# Barrier error from a finite number of images on a reaction path

The rate of an atomic jump depends exponentially on the energy of the saddle point between two sites. When the energy is known at a finite set of configurations along the path, called images, the highest of them stands in for the saddle. This appendix derives a bound on the resulting error in the barrier, the rate and the diffusion coefficient, and applies it to a model vacancy jump in germanium.

## 1. Premises and conventions

Let $s$ be the arc length along the minimum-energy path in the space of all atomic coordinates, measured from the initial state. The path has length $L$, so the initial state A is at $s=0$ and the final state B at $s=L$. The potential energy along it is $E(s)$, with $E(0)=0$. The premises are these.

1. $E(s)$ is twice continuously differentiable on $[0,L]$ and takes its largest value $E^*$ at an interior point $s^*$, the saddle.
2. The images lie on this path, and their energies carry no error of their own.
3. The path is divided into $M$ equal intervals. There are then $N=M+1$ images, both end states included, at
$$s_m=mh,\qquad m=0,1,\dots,M,\qquad h=\frac{L}{M}. \tag{1}$$
4. The jump rate at temperature $T$ is $\Gamma=\nu\exp(-E_m/kT)$, where $E_m$ is the barrier and $k$ is Boltzmann's constant. The same prefactor $\nu$ and the same $T$ are used with the true barrier and with the estimated one.

The true forward barrier is $E_m=E^*-E(0)=E^*$. The estimate from the images is
$$E_m^{\rm est}=\max_m E(s_m),$$
and the barrier error is defined as
$$\delta=E_m-E_m^{\rm est}. \tag{2}$$
A positive $\delta$ means that the barrier is underestimated. Since no point of the path lies above $E^*$, no image does, and therefore $\delta\ge 0$.

The downward curvature near the saddle enters through two quantities. The first is its value at the saddle itself, $\kappa=-E''(s^*)$. The second is a number $K\ge 0$ that bounds the downward curvature within half a spacing of the saddle:
$$E''(s)\ge -K\quad\text{for all } s\in[0,L]\text{ with }|s-s^*|\le h/2. \tag{3}$$
Setting $s=s^*$ in (3) gives $K\ge\kappa$. If the profile is a parabola throughout this interval, $E''$ is constant there and $K=\kappa$ may be taken.

## 2. Distance from the saddle to the nearest image

The saddle lies in some interval between neighbouring images, $s_m\le s^*\le s_{m+1}$. Write $s^*=(m+\theta)h$ with $0\le\theta\le 1$. The distances to the two neighbours are $\theta h$ and $(1-\theta)h$. Their sum is $h$, so they cannot both exceed $h/2$. The distance to the nearest image is
$$d=h\min(\theta,1-\theta)\le\frac{h}{2}, \tag{4}$$
with equality when $\theta=1/2$, that is, when the saddle lies midway between two images.

## 3. Energy lost over that distance

Because $s^*$ is an interior maximum of a differentiable function, $E'(s^*)=0$. Taylor's theorem with the remainder in integral form then gives, for a displacement $x$ from the saddle,
$$E(s^*+x)=E^*+\int_0^x (x-y)\,E''(s^*+y)\,dy. \tag{5}$$
For $x>0$ the weight $x-y$ is non-negative over the range of integration. For $x<0$, exchanging the limits turns the integral into
$$\int_x^0 (y-x)\,E''(s^*+y)\,dy,$$
whose weight is again non-negative. In both cases $E''$ may be replaced by its lower bound $-K$ from (3), provided $|x|\le h/2$. The remaining integral is elementary:
$$E(s^*+x)\ge E^*-K\int_0^x(x-y)\,dy=E^*-\frac{Kx^2}{2}. \tag{6}$$

The nearest image has $|x|=d\le h/2$, so (6) applies to it. The highest image is at least as high as the nearest one. Hence
$$E_m^{\rm est}\ge E^*-\frac{Kd^2}{2},$$
and with (2) and (4)
$$\boxed{\,0\le\delta\le\frac{Kd^2}{2}\le\frac{Kh^2}{8}\,} \tag{7}$$

The factor 1/8 has two sources: 1/2 from the Taylor expansion and 1/4 from the square of the half spacing. Since $h=L/M$, the bound falls as $1/M^2$ when $K$ is held fixed.

## 4. The parabolic saddle attains the bound

Suppose now that the interval from $s^*-h/2$ to $s^*+h/2$ lies inside $[0,L]$ and that on it
$$E(s)=E^*-\frac{\kappa}{2}(s-s^*)^2. \tag{8}$$
Suppose further that $E$ does not increase with distance from the saddle on either side of it. The nearest image then has the energy $E^*-\kappa d^2/2$. Each other image is at least $h/2$ from the saddle, because the two neighbours of the saddle are $h$ apart and all further images lie beyond them. By the monotonic fall of $E$, the energy of such an image is at most
$$E^*-\frac{\kappa h^2}{8}\le E^*-\frac{\kappa d^2}{2}.$$
No other image is therefore higher than the nearest one, and the error is an equality:
$$\delta=\frac{\kappa d^2}{2}. \tag{9}$$
At $d=h/2$ it equals $\kappa h^2/8$. The constant 1/8 in (7) thus cannot be replaced by a smaller one. At $d=0$ an image sits on the saddle and the error vanishes.

Equation (9) also gives the mean error over a set of paths with common $\kappa$ and $h$ whose offsets $d$ are uniformly distributed between 0 and $h/2$:
$$\langle\delta\rangle=\frac{2}{h}\int_0^{h/2}\frac{\kappa x^2}{2}\,dx=\frac{\kappa h^2}{24}. \tag{10}$$
The mean is one third of the largest error.

## 5. Error of the jump rate

Let $\Gamma^{\rm est}$ be the rate computed with $E_m^{\rm est}$. By premise 4 the prefactors cancel in the ratio:
$$\frac{\Gamma^{\rm est}}{\Gamma}=\exp\!\left(\frac{E_m-E_m^{\rm est}}{kT}\right)=\exp\!\left(\frac{\delta}{kT}\right). \tag{11}$$
The exponential function increases with its argument, so (7) carries over to the rate:
$$\boxed{\,1\le\frac{\Gamma^{\rm est}}{\Gamma}\le\exp\!\left(\frac{Kh^2}{8kT}\right)\,} \tag{12}$$
For the parabolic saddle, $K=\kappa$. At fixed $K$ and $h$ the upper bound grows as the temperature falls, because $T$ stands in the denominator of the exponent.

The reverse jump from B to A has the true barrier $E^*-E(L)$ and the estimated barrier $E_m^{\rm est}-E(L)$. Their difference is again $\delta$. Forward and reverse rates are therefore multiplied by the same factor $\exp(\delta/kT)$, and their ratio is unchanged. The images leave the equilibrium populations of A and B correct, while the approach to equilibrium between these two states is too fast by this factor.

For the set of paths used in (10), the mean rate factor can be bounded as well. Put $q=\kappa h^2/(8kT)$ and $t=2d/h$. Equation (9) becomes $\delta/kT=qt^2$, with $t$ uniform on $[0,1]$, so that
$$\left\langle\frac{\Gamma^{\rm est}}{\Gamma}\right\rangle=\int_0^1 e^{qt^2}\,dt. \tag{13}$$
The exponential is convex. Jensen's inequality with $\langle t^2\rangle=1/3$ gives the lower bound $e^{q/3}$. On the interval from 0 to $q$ the exponential lies on or below its chord, so $e^{qt^2}\le 1+t^2(e^q-1)$. Integration over $t$ then yields
$$e^{q/3}\le\left\langle\frac{\Gamma^{\rm est}}{\Gamma}\right\rangle\le 1+\frac{e^q-1}{3}. \tag{14}$$
The mean relative excess of the rate is at most one third of the largest relative excess.

## 6. Diffusion coefficient and the parity of the image count

Consider an isolated vacancy in a crystal of diamond structure that jumps to each of its four nearest neighbours at the same rate $\Gamma$, each jump being independent of the earlier ones. From a site of one sublattice the jump vectors are $\mathbf b_1,\dots,\mathbf b_4$, of common length $b$. From a site of the other sublattice they are $-\mathbf b_1,\dots,-\mathbf b_4$. In the tetrahedral arrangement $\sum_i\mathbf b_i=0$, so the mean jump vector is zero on either sublattice.

The sublattice alternates from jump to jump, and the direction is drawn independently each time. The mean scalar product of two different jumps is thus the product of two zero means. After $n$ jumps the mean square displacement is $nb^2$. The total jump rate is $4\Gamma$, so the mean number of jumps in a time $\tau$ is $4\Gamma\tau$. With the definition $D_V=\langle R^2\rangle/(6\tau)$ for three dimensions,
$$D_V=\frac{4\Gamma\tau\,b^2}{6\tau}=\frac{2}{3}\,b^2\,\Gamma. \tag{15}$$
The vacancy diffusion coefficient is proportional to $\Gamma$ and inherits the factor $\exp(\delta/kT)$ from (11).

For this jump the number of images matters in a further way. Inversion through the midpoint of the bond exchanges the two sites. Assume that it maps the path onto itself with its ends exchanged, and that the path has a single maximum. Then $E(s)=E(L-s)$. The mirror image of the maximum is also a maximum, so the two coincide and $s^*=L/2=(M/2)h$. Two cases follow.

- If $M$ is even, $M/2$ is an integer and the middle image sits on the saddle. Then $d=0$ and $\delta=0$.
- If $M$ is odd, the saddle lies midway between two images. Then $d=h/2$, and under the conditions of (8) and (9) the error takes its largest value $\kappa h^2/8$.

Five images in all mean $M=4$, an even number. For a symmetric vacancy jump they give the barrier without error, whatever the curvature. With five images, an error can arise when the saddle lies off the midpoint.

## 7. An asymmetric path

A path with unequal end states can be modelled by a polynomial whose slope vanishes at A, at the saddle and at B:
$$E'(s)=A\,s\,(s-s^*)(s-L),\qquad A>0. \tag{16}$$
The slope is positive for $0<s<s^*$ and negative for $s^*<s<L$, so $s^*$ is the single maximum. With $x=s/L$, $u=s^*/L$ and $\varepsilon=AL^4$, integration from $x=0$ gives
$$E=\varepsilon\,g(x),\qquad g(x)=\frac{x^4}{4}-\frac{(1+u)x^3}{3}+\frac{u x^2}{2}. \tag{17}$$
The energies of the saddle and of the final state are
$$E_m=\varepsilon\,g(u)=\frac{\varepsilon u^3(2-u)}{12},\qquad E(L)=\varepsilon\,g(1)=-\frac{\varepsilon(1-2u)}{12}. \tag{18}$$
For $u<1/2$ the final state is lower than the initial one, and the saddle lies closer to the initial state.

The curvature is $E''=\varepsilon g''(x)/L^2$ with $g''(x)=3x^2-2(1+u)x+u$. At the saddle $g''(u)=-u(1-u)$, hence
$$\kappa=\frac{\varepsilon\,u(1-u)}{L^2}. \tag{19}$$
The quadratic $g''$ has its minimum at $x=(1+u)/3$, with the value $-(1-u+u^2)/3$. This value bounds the downward curvature along the whole path, so condition (3) holds for every spacing with
$$K=\frac{\varepsilon\,(1-u+u^2)}{3L^2}. \tag{20}$$
Subtracting (19) from (20) gives
$$K-\kappa=\frac{\varepsilon(1-2u)^2}{3L^2}\ge 0, \tag{21}$$
so the two curvatures agree for the symmetric path, $u=1/2$.

Inserting (20) and $h=L/M$ into (7) yields
$$\delta\le\frac{\varepsilon(1-u+u^2)}{24M^2}, \tag{22}$$
in which the path length has cancelled. Division by $E_m$ from (18) removes the energy scale as well:
$$\frac{\delta}{E_m}\le\frac{1-u+u^2}{2M^2u^3(2-u)}. \tag{23}$$

The bound can also be turned into a choice of $M$. Let the rate be allowed to exceed its true value by at most a fraction $\eta$. By (12) it suffices that $Kh^2/(8kT)\le\ln(1+\eta)$, which with $h=L/M$ reads
$$M\ge L\sqrt{\frac{K}{8kT\ln(1+\eta)}}. \tag{24}$$

## 8. Numerical illustration: a vacancy jump in germanium with five images

The system is a model vacancy jump in doped germanium, in which a dopant atom near the final site lowers the final state. The profile is (17). Its parameters are assumed: a forward barrier $E_m=$ 0.5 eV, a saddle at $u=$ 0.45 and a path length $L=$ 3 Å. The temperature is 900 K, where $kT=$ 77.6 meV. The numbers below are those of this model.

From (18) the energy scale is $\varepsilon=12E_m/[u^3(2-u)]=$ 42.5 eV. Five images, both end states included, give $M=4$ and the spacing $h=$ 0.750 Å. Equation (17) gives their energies:

| image $m$ | $s_m/L$ | $E(s_m)$ in eV |
|---|---|---|
| 0 | 0 | 0 |
| 1 | 1/4 | 0.318 |
| 2 | 1/2 | 0.4867 |
| 3 | 3/4 | 0.0747 |
| 4 | 1 | −0.354 |

Image 2 is the highest. Its energy lies below the assumed barrier by
$$\delta=E_m-E(s_2),$$
which is 13.25 meV. By (11) the rate computed from the images is too large by the factor $\exp(\delta/kT)=$ 1.19.

The bound uses the curvature (20), $K=$ 1.18 eV/Å². For comparison, the curvature at the saddle is $\kappa=$ 1.17 eV/Å². Without knowledge of where the saddle lies between the images, (7) and (12) guarantee
$$\delta\le\frac{Kh^2}{8},\qquad\frac{\Gamma^{\rm est}}{\Gamma}\le\exp\!\left(\frac{Kh^2}{8kT}\right),$$
with the values 83.2 meV and 2.93. The error of the model is smaller than this bound because the saddle is 0.150 Å from image 2, less than the half spacing of 0.375 Å. With this distance inserted, the first bound in (7) becomes $Kd^2/2=$ 13.32 meV.

The barrier error vanishes where the saddle coincides with an image, at $u=1/2$ and $u=3/4$, and between the images it rises towards the bound $Kh^2/8$ without exceeding it. Plotted are the error $\delta$ of the profile (17) with five images and this bound against the saddle position $u$, with the barrier held at $E_m=$ 0.5 eV and the path length at $L=$ 3 Å. The vertical line marks the model jump at $u=$ 0.45.

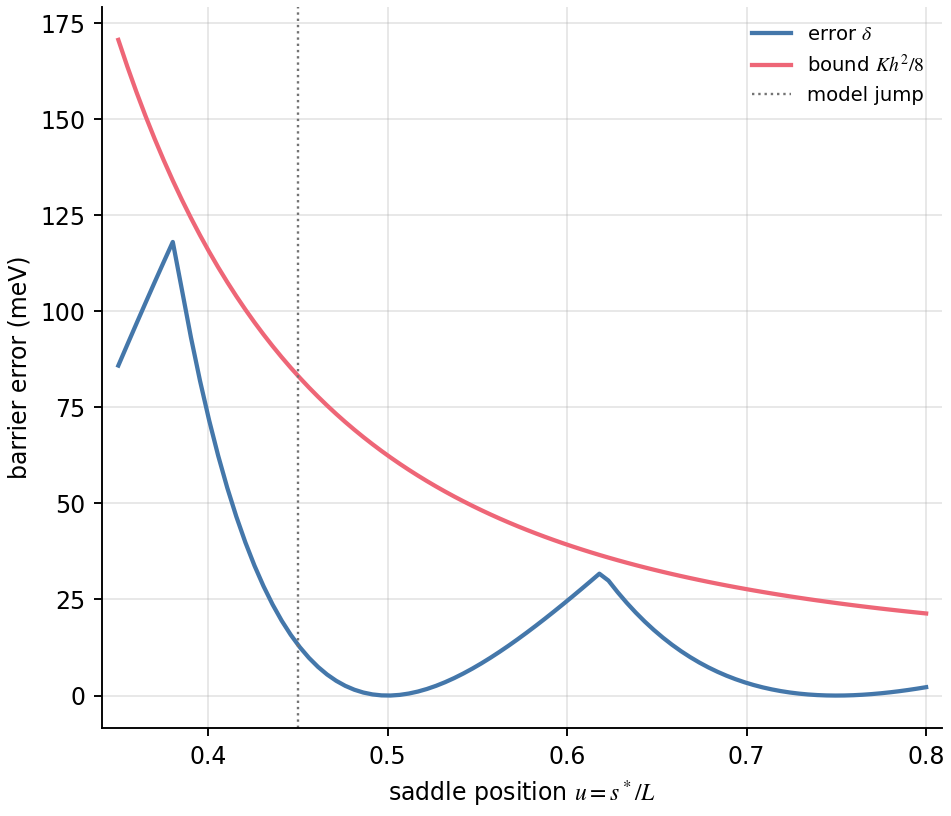

If the rate is to be guaranteed within a fraction $\eta=$ 0.1 of its true value without use of the saddle position, (24) requires $M\ge$ 13.4. The smallest integer that satisfies this is $M=$ 14, which corresponds to 15 images with both end states included.